\section*{Bath size and bond parameters from the density block of one atom}

\subsection*{1. Conventions, data, unknowns}

A closed-shell determinant has $n_{\rm occ}$ doubly occupied and $n_{\rm virt}=N-n_{\rm occ}$ virtual orbitals in a real orthonormal basis of $N$ atom-centred functions. With the occupied orbitals as the columns of $C$, the density matrix \emph{per spin} is
\begin{equation}
D=CC^{T},\qquad D^{2}=D,\qquad \operatorname{tr}D=n_{\rm occ}.
\end{equation}
A fragment $A$ is a set of $N_A$ basis functions; the other $N_B$ form the environment $B$. Vectors in $A$ or $B$ are padded with zeros when used in the full space.

The system is a model of LiH in an orthonormalised minimal basis, with the bond along $z$: Li $1s,2s,2p_z$ (the axial functions, numbered 1 to 3), Li $2p_x,2p_y$, and H $1s$, called $h$. Thus $N=6$, $n_{\rm occ}=2$, $n_{\rm virt}=4$.

\paragraph{Data.} The values are made up for the exercise and rounded. The block of $D$ on the axial Li functions is reported as
\begin{equation}\label{eq:data}
M=\begin{pmatrix}
0.990 & 0.089 & 0.005\\
0.089 & 0.168 & 0.117\\
0.005 & 0.117 & 0.085
\end{pmatrix},
\end{equation}
and the gap between the highest filled and the lowest empty orbital energy as $G=4.42$ eV. The rounding half-widths are $e=0.0005$ for each element and $e_G=0.005$ eV for the gap.

\paragraph{Model.} $D$ projects on the two lowest eigenvectors of the one-electron matrix
\begin{equation}\label{eq:model}
f=-W\,cc^{T}-\Delta\,hh^{T}-t\,(uh^{T}+hu^{T}),\qquad t>0 .
\end{equation}
The energy zero is the Li valence level. The core $c$ and the hybrid $u$ are orthogonal unit vectors in the axial Li space, and $-W$ is the lowest level. The phase of $h$ is fixed by $u_2>0$. The matrix element between $h$ and Li function $i$ is $-t_i$, with $t_i=t\,u_i$.

\paragraph{Wanted.} (i) For each atom, the bath size and the number of occupied and virtual orbitals that overlap it. (ii) The model parameters $\Delta$, $t$, $t_i$. (iii) Their errors.

\subsection*{2. Pairing of fragment and bath orbitals}

The $AA$ and $BA$ blocks of $D^2=D$ read
\begin{align}
D_{AB}D_{BA}&=D_{AA}(1-D_{AA}),\label{eq:AA}\\
D_{BB}D_{BA}&=D_{BA}(1-D_{AA}).\label{eq:BA}
\end{align}
Let $D_{AA}a_k=n_ka_k$ with orthonormal $a_k$. By \eqref{eq:AA},
\begin{equation}\label{eq:sigma}
(D_{BA}a_k)^{T}(D_{BA}a_l)=\sigma_k^{2}\,\delta_{kl},\qquad \sigma_k=\sqrt{n_k(1-n_k)} .
\end{equation}
A squared norm is non-negative, so $0\le n_k\le1$. If $n_k$ is 1 or 0, then $D_{BA}a_k=0$, and $a_k$ is a filled or an empty orbital confined to $A$. Each fractional $n_k$ defines one \emph{bath orbital}
\begin{equation}\label{eq:bath}
b_k=\frac{D_{BA}a_k}{\sigma_k},\qquad D_{BB}b_k=(1-n_k)\,b_k,\qquad D_{AB}b_k=\sigma_ka_k .
\end{equation}
The second relation follows from \eqref{eq:BA}, the third from \eqref{eq:AA}. By \eqref{eq:sigma} the $b_k$ are orthonormal, so $D_{BA}=\sum_k\sigma_kb_ka_k^{T}$ is a singular value decomposition.

The plane of $a_k$ and $b_k$ is invariant under $D$, which acts in it as
\begin{equation}
\begin{pmatrix}n_k&\sigma_k\\ \sigma_k&1-n_k\end{pmatrix}.
\end{equation}
Trace 1 and determinant 0 give one occupied and one virtual orbital per pair:
\begin{equation}\label{eq:pair}
\phi_k=\sqrt{n_k}\,a_k+\sqrt{1-n_k}\,b_k,\qquad
\chi_k=\sqrt{1-n_k}\,a_k-\sqrt{n_k}\,b_k .
\end{equation}

\subsection*{3. Counting}

Let $m_1$, $m_0$ and $r$ count the eigenvalues of $D_{AA}$ that are 1, 0 and fractional; $r$ is the bath size. Fragment plus bath is invariant under the symmetric matrix $D$, hence so is its orthogonal complement. The complement lies in $B$ and splits into filled and empty orbitals that vanish on $A$. The numbers of occupied and of virtual orbitals that overlap $A$ are therefore
\begin{align}
m_1+r&=\operatorname{rank}D_{AA}\le\min(N_A,n_{\rm occ}),\label{eq:occ}\\
m_0+r&=\operatorname{rank}(1-D_{AA})\le\min(N_A,n_{\rm virt}).\label{eq:virt}
\end{align}
Neither exceeds $N_A$, however large the environment. Each pair takes one dimension from $A$, from $B$, from the occupied and from the virtual space, so
\begin{equation}\label{eq:r}
r\le\min(N_A,N_B,n_{\rm occ},n_{\rm virt}).
\end{equation}

\paragraph{Regional selection.} The counts hold after a rotation within the occupied and within the virtual space. Let $C_A$ be the rows of $C$ in $A$. The matrix $C_A^{T}C_A$ has the same non-zero eigenvalues as $C_AC_A^{T}=D_{AA}$. Its normalised eigenvector $v$ gives the orbital $Cv$, whose weight on $A$, $|C_Av|^2$, equals the eigenvalue. Keep the orbitals of non-zero weight. The virtual orbitals are selected in the same way, with weights $1-n_k$.

\paragraph{Electron number.} Each rotated occupied orbital lies wholly inside or wholly outside fragment plus bath. That space thus holds the sharp, integer number
\begin{equation}\label{eq:Nel}
N_{\rm el}=2\Big[m_1+\sum_{k=1}^{r}\big(n_k+(1-n_k)\big)\Big]=2(m_1+r),
\end{equation}
where the fractional eigenvalues are numbered first.

\paragraph{Schmidt form.} For one spin, up to an overall sign,
\begin{equation}\label{eq:schmidt}
|\Phi\rangle=\prod_{k=1}^{r}\Big(\sqrt{n_k}\,\hat a_k^{\dagger}+\sqrt{1-n_k}\,\hat b_k^{\dagger}\Big)|\Phi_0\rangle ,
\end{equation}
where $|\Phi_0\rangle$ contains the filled orbitals confined to $A$ or to $B$. Expansion gives $2^r$ products of orthonormal fragment states with orthonormal environment states, and $4^r$ for both spins. Each weight is a product with one factor, $n_k$ or $1-n_k$, per pair and spin.

For minimal-basis H$_2$ with the symmetric orbital filled, every element of $D$ is $1/2$. One atom then has $n=\sigma=1/2$ and $r=1$; its bath is the function on the other atom, and $N_{\rm el}=2$.

\subsection*{4. From the model to the data}

Let $w$ be the axial unit vector orthogonal to $c$ and $u$. In \eqref{eq:model}, $c$ has energy $-W$, while $w$, $2p_x$ and $2p_y$ have energy 0. In the plane of $u$ and $h$ the two levels have the product $-t^2$, so one is negative and one positive. The four electrons fill $c$ and the negative level. The lowest empty level is 0, so that negative level is $-G$:
\begin{equation}\label{eq:two}
\begin{pmatrix}0&-t\\-t&-\Delta\end{pmatrix}
\begin{pmatrix}\sqrt n\\ \sqrt{1-n}\end{pmatrix}
=-G\begin{pmatrix}\sqrt n\\ \sqrt{1-n}\end{pmatrix}.
\end{equation}
Here $n$ is the weight of the bonding orbital on Li. With Li as the fragment, and the empty $2p_x,2p_y$ omitted,
\begin{equation}\label{eq:blocks}
D_{AA}=cc^{T}+n\,uu^{T},\qquad D_{BA}=\sigma\,u^{T},\qquad D_{BB}=1-n,
\end{equation}
where $\sigma=\sqrt{n(1-n)}$. The first row of \eqref{eq:two} gives $t$, and the second then gives $\Delta$:
\begin{equation}\label{eq:inv}
t=G\sqrt{\frac{n}{1-n}},\qquad \Delta=G\,\frac{1-2n}{1-n}.
\end{equation}
The six independent elements of $M$ thus fix $n$ and the three angles of the frame $(c,u,w)$. Two conditions remain as tests: one eigenvalue must be 1 and one 0. Neither $D$ nor $G$ contains $W$, so the data leave it undetermined beyond the premise $W>G$.

\subsection*{5. Inversion}

\paragraph{Bath size.} The eigenvalues of \eqref{eq:data} are
\begin{equation}
\lambda_1=0.00005,\qquad \lambda_2=0.24309,\qquad \lambda_3=0.99986.
\end{equation}
All three are fractional. Read literally, they give the singular values $0.0069$, $0.4289$ and $0.0117$, hence three bath orbitals. This contradicts \eqref{eq:r}, since $N_B=1$.

Write $M=D_{AA}+E$ with $E$ symmetric and $|E_{ij}|\le e$. The spectral norm of $E$ is at most its largest absolute row sum. By Weyl's inequality each ordered eigenvalue therefore moves by at most
\begin{equation}\label{eq:eta}
\eta=3e=0.0015.
\end{equation}
The value $\lambda_2$ lies farther than $\eta$ from both 0 and 1, so its true counterpart is fractional and $r\ge1$. With \eqref{eq:r}, $r=1$. The other two true eigenvalues must then be integers, and $\lambda_1<\eta$, $1-\lambda_3<\eta$ identify them as 0 and 1. Both tests are passed.

\paragraph{Orbitals.} Take $n=\lambda_2$. The eigenvectors of $\lambda_3$, $\lambda_2$, $\lambda_1$, with $c_1,u_2,w_3>0$, are
\begin{align}
c&=(0.994,\ 0.109,\ 0.019)^{T},\nonumber\\
u&=(-0.099,\ 0.801,\ 0.590)^{T},\\
w&=(0.049,\ -0.588,\ 0.807)^{T}.\nonumber
\end{align}
The bath of Li is $h$; the bath of H is the hybrid $u$. With $2p_x$ and $2p_y$ included, the counts are:
\begin{center}
\begin{tabular}{lccccccc}
fragment & $N_A$ & $m_1$ & $r$ & $m_0$ & occupied & virtual & $N_{\rm el}$\\ \hline
Li & 5 & 1 & 1 & 3 & 2 & 4 & 4\\
H & 1 & 0 & 1 & 0 & 1 & 1 & 2
\end{tabular}
\end{center}
Both rows reach the bounds \eqref{eq:occ} and \eqref{eq:virt}. For H the selection keeps, by \eqref{eq:pair} and up to sign,
\begin{equation}
\phi=0.493\,u+0.870\,h,\qquad
\chi=0.870\,u-0.493\,h ,
\end{equation}
and drops $c$, $w$, $2p_x$, $2p_y$. The atom H holds $2(1-n)=1.514$ electrons and its bath $2n=0.486$, which add to the 2 of \eqref{eq:Nel}. The four Schmidt weights from \eqref{eq:schmidt} are $(1-n)^2=0.573$ for two electrons on H, $n(1-n)=0.184$ for one electron of either spin, and $n^2=0.059$ for none.

\paragraph{Parameters.} Equation \eqref{eq:inv} gives the model's $\Delta=3.000$ eV and $t=2.505$ eV. As a check, insert them with $c$ and $u$ into \eqref{eq:model}, with an assumed $W=50$ eV, and diagonalise. The gap $G$ is recovered. The Li block differs from $M$ by $\sqrt{\lambda_1^2+(1-\lambda_3)^2}=0.00014$ in Frobenius norm. This is less than $e$, so the fitted block rounds to the data.

\subsection*{6. How the errors carry through}

Assume that the errors of the six elements and of $G$ are independent and uniform within their half-widths. Their standard deviations are $s_0=e/\sqrt3=0.00029$ and $s_G=e_G/\sqrt3=0.0029$ eV. Work to first order in the errors. The expansion parameter is $\eta$ over the smallest eigenvalue spacing, $\eta/n=0.0062$.

Non-degenerate perturbation theory about the eigenvalues $1,n,0$ gives
\begin{equation}\label{eq:pert}
\delta n=u^{T}Eu,\qquad
\delta u=-\frac{c^{T}Eu}{1-n}\,c+\frac{w^{T}Eu}{n}\,w .
\end{equation}
Each term contains a form $x^{T}Eu$. In it $E_{ii}$ has the coefficient $x_iu_i$, and $E_{ij}$ with $i<j$ has $x_iu_j+x_ju_i$. Sum the squares, using $|u|=1$:
\begin{equation}\label{eq:var}
\operatorname{var}(x^{T}Eu)=s_0^2\,V(x),\qquad
V(x)=|x|^2+(x^{T}u)^2-\sum_ix_i^2u_i^2 .
\end{equation}
For $x=u$,
\begin{equation}\label{eq:sn}
s_n=s_0\Big(2-\sum_iu_i^4\Big)^{1/2}=0.00035.
\end{equation}
Differentiate \eqref{eq:inv}:
\begin{equation}\label{eq:dpar}
\delta\Delta=\Delta\,\frac{\delta G}{G}-\frac{G\,\delta n}{(1-n)^2},\qquad
\frac{\delta t}{t}=\frac{\delta G}{G}+\frac{\delta n}{2n(1-n)} .
\end{equation}
For $t_i=t\,u_i$, combine this with \eqref{eq:pert}:
\begin{equation}
\delta t_i=t_i\,\frac{\delta G}{G}+t\,(KEu)_i,\qquad
K=\frac{uu^{T}}{2n(1-n)}-\frac{cc^{T}}{1-n}+\frac{ww^{T}}{n}.
\end{equation}
With $K_i$ the $i$th column of the symmetric matrix $K$, \eqref{eq:var} gives the contribution $t\,s_0\sqrt{V(K_i)}$ of $M$ to the standard deviation of $t_i$. The contributions of $G$ and $M$ add in quadrature. All entries below are in eV.
\begin{center}
\begin{tabular}{lcccc}
 & value & error from $G$ & error from $M$ & standard deviation\\ \hline
$\Delta$ & $3.0005$ & $0.0020$ & $0.0027$ & $0.0033$\\
$t$ & $2.5048$ & $0.0016$ & $0.0024$ & $0.0029$\\
$t_1$ & $-0.2491$ & $0.0002$ & $0.0010$ & $0.0010$\\
$t_2$ & $2.0072$ & $0.0013$ & $0.0021$ & $0.0025$\\
$t_3$ & $1.4776$ & $0.0010$ & $0.0024$ & $0.0026$
\end{tabular}
\end{center}
By \eqref{eq:dpar}, an error in $G$ moves $\Delta$ and $t$ in the same direction, and an error in $n$ moves them in opposite directions:
\begin{equation}
\operatorname{cov}(\Delta,t)=\frac{\Delta\,t}{G^2}\,s_G^2-\frac{G\,t}{2n(1-n)^3}\,s_n^2 .
\end{equation}
The second term is the larger; the correlation coefficient is $-0.33$.

\subsection*{7. Diagonal block against coupling block}

From \eqref{eq:sigma},
\begin{equation}\label{eq:dsig}
\delta\sigma=\frac{1-2n}{2\sigma}\,\delta n ,
\end{equation}
so $M$ predicts $\sigma=0.42895\pm0.00021$. A further made-up reading, with independent errors of the same half-width, is the coupling row
\begin{equation}
d=(-0.043,\ 0.343,\ 0.253).
\end{equation}
By \eqref{eq:blocks} its length estimates $\sigma$. The first-order error of the length is $\sum_iu_i\,\delta d_i$, of standard deviation $s_0$. Hence $|d|=0.42838\pm0.00029$. The two estimates differ by $1.6$ combined standard deviations, and here the one from $M$ has the smaller error.

\paragraph{Weak entanglement.} The factor in \eqref{eq:dsig} diverges as $n\to0$ or $1$. A true eigenvalue 0 or 1, displaced into the interval by up to $\eta$, yields a false singular value of up to $\sqrt{\eta(1-\eta)}=0.039$. This covers the two spurious values of Section 5. A singular value taken from the coupling block moves by at most the norm of that block's error (Weyl), here $\sqrt3\,e=0.00087$. A true zero therefore reads at most $\sqrt3\,e$, and a true $\sigma$ at least $\sigma-\sqrt3\,e$. A bath orbital with $2\sqrt3\,e=0.0017<\sigma<0.039$ is thus distinguished from rounding error by the coupling block, while its eigenvalue lies within $\eta$ of 0 or 1.

The true singular value $\sigma$ is varied in the figure at fixed $e=0.0005$, and the curves bound its reading from above: for the diagonal block with the eigenvalue moved by $\eta$ towards $1/2$, and for the coupling block by $\sigma+\sqrt3\,e$. Both follow the exact value at large $\sigma$, but as $\sigma\to0$ the first levels off at 0.039 and the second only at 0.00087. The vertical lines enclose the range in which only the coupling block is sure to reveal the bath orbital.

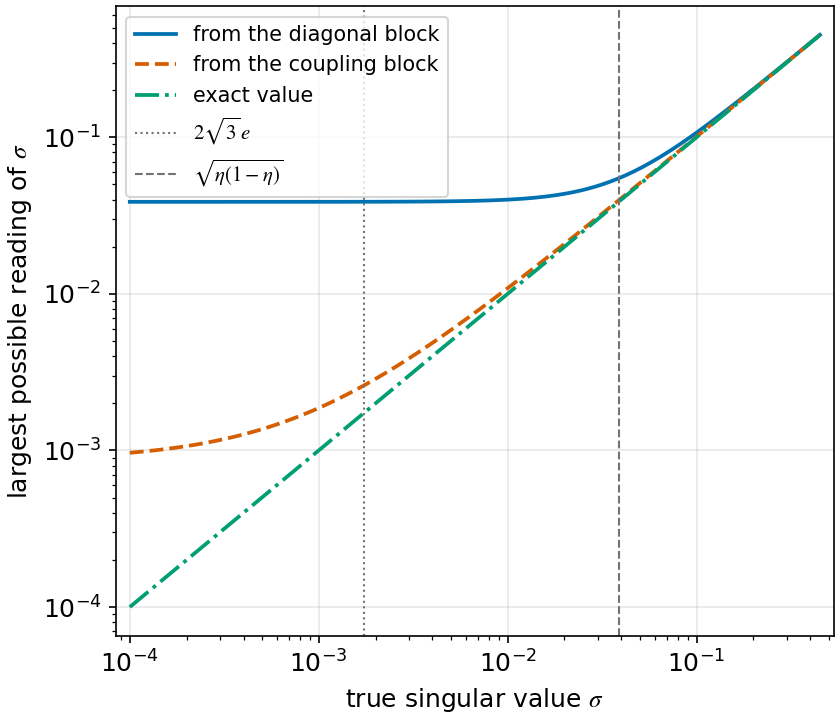

\paragraph{Even sharing.} Solving \eqref{eq:sigma} for the occupation gives
\begin{equation}
n=\tfrac12\Big(1\pm\sqrt{1-4\sigma^2}\Big).
\end{equation}
By \eqref{eq:inv} the two branches have opposite signs of $\Delta$, so $\sigma$ does not tell which atom has the lower level. For H$_2$, where $\sigma=1/2$, a reading too low by $e$ gives $|n-1/2|=\sqrt{e(1-e)}=0.022$, whereas the diagonal element gives $n$ to within $e$.